# Stress from vacancy loss: the sink sets the sign

## Statement

A film bonded to a rigid substrate loses vacancies amounting to a fraction $c$ of its lattice sites. Let $\Omega$ be the volume per site and $v\Omega$ the inward relaxation volume of one vacancy. The mean in-plane stress then changes by

$$
\Delta\sigma_{\rm col}=Mc\left(\frac12-\frac v3\right)
\quad\text{if the vacancies end at columnar grain boundaries,}
$$

$$
\Delta\sigma_{\rm top}=-\,\frac{Mcv}{3}
\quad\text{if they end at the top surface.}
$$

Here $M$ is the biaxial modulus, and tension is positive. For $0<v<3/2$ the first change is tensile and the second compressive. If a share $f$ of the lost vacancies ends at the columnar boundaries and the share $1-f$ at the top surface, then

$$
\Delta\sigma=Mc\left(\frac f2-\frac v3\right),
\tag{1}
$$

which vanishes at $f=2v/3$.

## Premises and conventions

1. **Geometry.** The film lies in the $xy$ plane, and its top face is flat and free of traction. Its structure and fields repeat laterally over a cell of film volume $V$. The rigid substrate keeps the lateral size of this cell fixed.
2. **Grains.** The grains are cubic crystals that extend through the film thickness. Their boundaries, called walls below, are perpendicular to the film plane. Every grain has a $[111]$ axis along the film normal $z$, with any rotation about that axis.
3. **Relaxation volume.** If an occupied site of a stress-free crystal is made vacant at a fixed number of sites, the crystal volume changes by $-v\Omega$. A positive $v$ therefore means inward relaxation. The vacancy has cubic symmetry, so its relaxation strain is equal in all directions.
4. **Sinks.** The walls and the top surface are the sinks. Site removal at the top is uniform. The wall sinks and the grain rotations have no preferred in-plane direction.
5. **No creep.** Apart from the site removal described here, the film responds elastically. There is no plastic flow, no boundary sliding and no further transport of atoms.
6. **Order.** Strains and $c$ are small, and terms of second order in them are dropped. The symbol $\Delta\sigma$ denotes the change in stress caused by the vacancy loss, averaged over the film volume.

## Proof

### Step 1. Two volume changes for each lost vacancy

The loss of one vacancy can be split into two parts.

- An atom fills the vacant site. The number of sites in the grain interior is unchanged, and the relaxation is undone. The stress-free volume grows by $v\Omega$.
- That atom is supplied by the sink, which thereby loses one site. The volume falls by $\Omega$.

The net stress-free volume change is $-(1-v)\Omega$ for either sink. What differs is the direction in which the site volume is removed.

Let $c(\mathbf r)$ be the local fraction of sites that lose a vacancy, with mean $\langle c(\mathbf r)\rangle=c$. The first part gives a stress-free volume strain $v\,c(\mathbf r)$. Since it is isotropic, each normal strain is

$$
\eta(\mathbf r)=\frac{v\,c(\mathbf r)}{3},
\qquad
\langle\eta\rangle=\frac{vc}{3}.
\tag{2}
$$

The second part removes a total volume $cV$. Of this, $fcV$ comes from the walls and $(1-f)cV$ from the top face. Removal at the top lowers the thickness and leaves the in-plane dimensions of the grains unchanged.

### Step 2. The grains must stretch to close the walls

Let a wall element of area $dA$ lose a layer of thickness $h$. Its unit normal $\mathbf n$ lies in the film plane and points from the grain on the minus side to the grain on the plus side. The two grains remain joined, so their displacements $\mathbf u^-$ and $\mathbf u^+$ satisfy

$$
(\mathbf u^+-\mathbf u^-)\cdot\mathbf n=-h.
\tag{3}
$$

Let $\varepsilon_{ij}$ be the strain inside the grains, measured from the state before the vacancy loss. Apply the divergence theorem to the in-plane part of $\mathbf u$ in each grain and add the results:

$$
\int_V(\varepsilon_{xx}+\varepsilon_{yy})\,dV
=\sum_{\rm grains}\oint(u_x\nu_x+u_y\nu_y)\,dA ,
$$

where $\boldsymbol\nu$ is the outward normal of a grain. The surface terms are as follows.

- On the top and bottom faces $\nu_x=\nu_y=0$, so these faces contribute nothing.
- On opposite sides of the repeating cell the displacements are equal and the outward normals opposite, so these contributions cancel.
- At a wall, the minus grain contributes $\mathbf u^-\cdot\mathbf n$ and the plus grain $-\mathbf u^+\cdot\mathbf n$. By (3) their sum is $h$.

The integral of $h$ over all walls is the volume removed there, $fcV$. Hence

$$
\langle\varepsilon_{xx}+\varepsilon_{yy}\rangle=fc.
\tag{4}
$$

The elastic strain is the strain in the grains minus the stress-free strain, $e_{ij}=\varepsilon_{ij}-\eta\,\delta_{ij}$. From (2) and (4),

$$
\langle e_{xx}+e_{yy}\rangle=c\left(f-\frac{2v}{3}\right).
\tag{5}
$$

Site removal at the walls thus stretches the grains, while the undone relaxation compresses them.

### Step 3. The biaxial modulus is the same in every grain

Consider a uniform trial strain with unit in-plane components and normal component $-q$. With $\mathbf m=(1,1,1)/\sqrt3$ the film normal in crystal axes, it reads

$$
\hat E=\mathbf 1-(1+q)\,\mathbf m\mathbf m^{T}.
$$

In these axes each diagonal entry is $(2-q)/3$ and each off-diagonal entry is $-(1+q)/3$. Write $B=C_{11}+2C_{12}$. Hooke's law for a cubic crystal gives diagonal stresses $B(2-q)/3$ and off-diagonal stresses $-2C_{44}(1+q)/3$. As a matrix,

$$
\hat S=\left[\frac{B(2-q)}3+\frac{2C_{44}(1+q)}3\right]\mathbf 1
-2C_{44}(1+q)\,\mathbf m\mathbf m^{T}.
$$

Choose $q$ so that the film face is free of traction, $\hat S\mathbf m=0$. This requires

$$
B(2-q)=4C_{44}(1+q),
\qquad
q=\frac{2B-4C_{44}}{B+4C_{44}},
\qquad
1+q=\frac{3B}{B+4C_{44}}.
$$

The bracket in $\hat S$ then equals $2C_{44}(1+q)$, and

$$
\hat S=M\left(\mathbf 1-\mathbf m\mathbf m^{T}\right),
\qquad
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\tag{6}
$$

In film axes $\hat E$ has diagonal entries $(1,1,-q)$ and $\hat S$ has diagonal entries $(M,M,0)$; all other entries vanish. Neither matrix changes when a grain is rotated about $z$. The same trial strain therefore produces the same trial stress in every grain.

### Step 4. From mean elastic strain to mean stress

Let $\sigma_{ij}$ be the local stress change belonging to $e_{ij}$. The stiffness tensor is symmetric under exchange of its two index pairs, so at each point

$$
\sum_{ij}\sigma_{ij}\hat E_{ij}=\sum_{ij}e_{ij}\hat S_{ij}.
$$

Written out in film axes, this is

$$
\sigma_{xx}+\sigma_{yy}-q\,\sigma_{zz}=M(e_{xx}+e_{yy}).
\tag{7}
$$

Next consider the part of the film above a horizontal section. Its top face carries no traction, and the forces on opposite sides of the repeating cell cancel. Equilibrium then requires the integral of $\sigma_{zz}$ over the section to vanish. This holds at every height, so $\langle\sigma_{zz}\rangle=0$.

Averaging (7) and inserting (5) gives

$$
\langle\sigma_{xx}+\sigma_{yy}\rangle=Mc\left(f-\frac{2v}{3}\right).
$$

By premise 4 the mean stress has no preferred in-plane direction. Its two normal components are therefore equal, and each is half of this sum. That is equation (1). Setting $f=1$ gives the columnar result, and setting $f=0$ gives the top-surface result. $\blacksquare$

## Consequences

**Sign.** Since $M$ and $c$ are positive, the sign of $\Delta\sigma$ is that of $f-2v/3$. For $0<v<3/2$ the balance point $f=2v/3$ lies between 0 and 1. The stress change is then tensile above this share and compressive below it.

**Densification does not fix the sign.** Step 1 gives the same stress-free volume change, $-(1-v)c$ per unit volume, for both sinks. The two stresses nevertheless differ by

$$
\Delta\sigma_{\rm col}-\Delta\sigma_{\rm top}=\frac{Mc}{2}.
\tag{8}
$$

The relaxation volume cancels from this difference, because the relaxation is undone in the grain interior whichever sink receives the vacancy.

**Role of in-plane isotropy.** Suppose instead that all walls are perpendicular to $x$, that the grains are elastically isotropic with Young's modulus $Y$ and Poisson ratio $\nu_{\rm P}$, and that $v=0$. The mean elastic strains are then $e_{xx}=d$ and $e_{yy}=0$, with $d=fc$. Hooke's law with zero mean normal stress gives

$$
\langle\sigma_{xx}\rangle=\frac{Yd}{1-\nu_{\rm P}^2},
\qquad
\langle\sigma_{yy}\rangle=\nu_{\rm P}\langle\sigma_{xx}\rangle .
$$

Half their sum is $Yd/[2(1-\nu_{\rm P})]$, which is $Mfc/2$ with the isotropic biaxial modulus $M=Y/(1-\nu_{\rm P})$. Isotropy of the sinks thus makes the two components equal, while their average follows from the removed volume.

## Numerical illustration: a sputtered aluminium film

A sputtered Al film has a vacancy site fraction of 0.0005, all of which is lost. The model film has an assumed $[111]$ fibre texture, as in premise 2, and an assumed relaxation parameter $v=$ 0.3. Its elastic constants are the compiled room-temperature values for fcc Al listed by D. N. Blaschke: $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa.

Equation (6) gives $M=$ 114 GPa. The two sinks then give:

| Sink | Mean in-plane elastic strain | Stress change (MPa) |
|---|---:|---:|
| Columnar boundaries, $f=1$ | 2.00 × 10⁻⁴ | 22.7 |
| Top surface, $f=0$ | −5.00 × 10⁻⁵ | −5.68 |

The loss of the same vacancies changes the stress of the model film towards tension in the first case and towards compression in the second. The difference, from (8), is 28.4 MPa. The stress change vanishes when a share $f=$ 0.200 of the vacancies ends at the columnar boundaries and the rest at the top surface.

The stress change $\Delta\sigma$ from equation (1) is plotted against the share $f$ for $v=$ 0.1, 0.3 and 0.5, with $c=$ 0.0005 and $M=$ 114 GPa held fixed. Each line passes from compression to tension at its balance point $f=2v/3$. A larger $v$ lowers the line without changing its slope, so the difference between the two sinks stays the same.

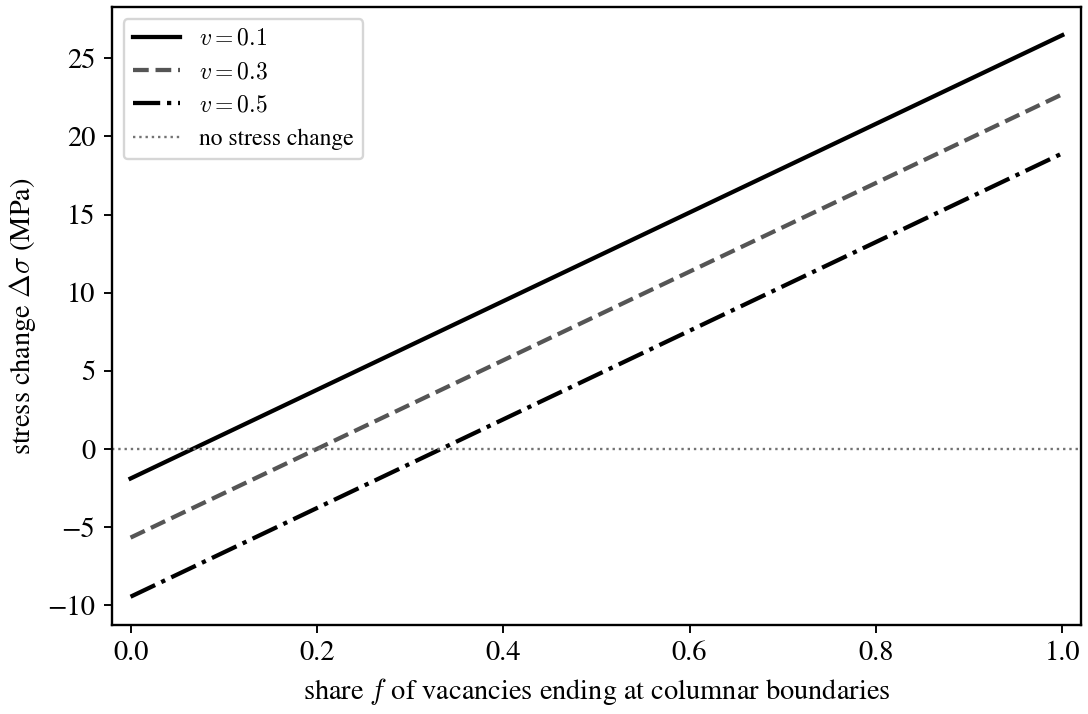

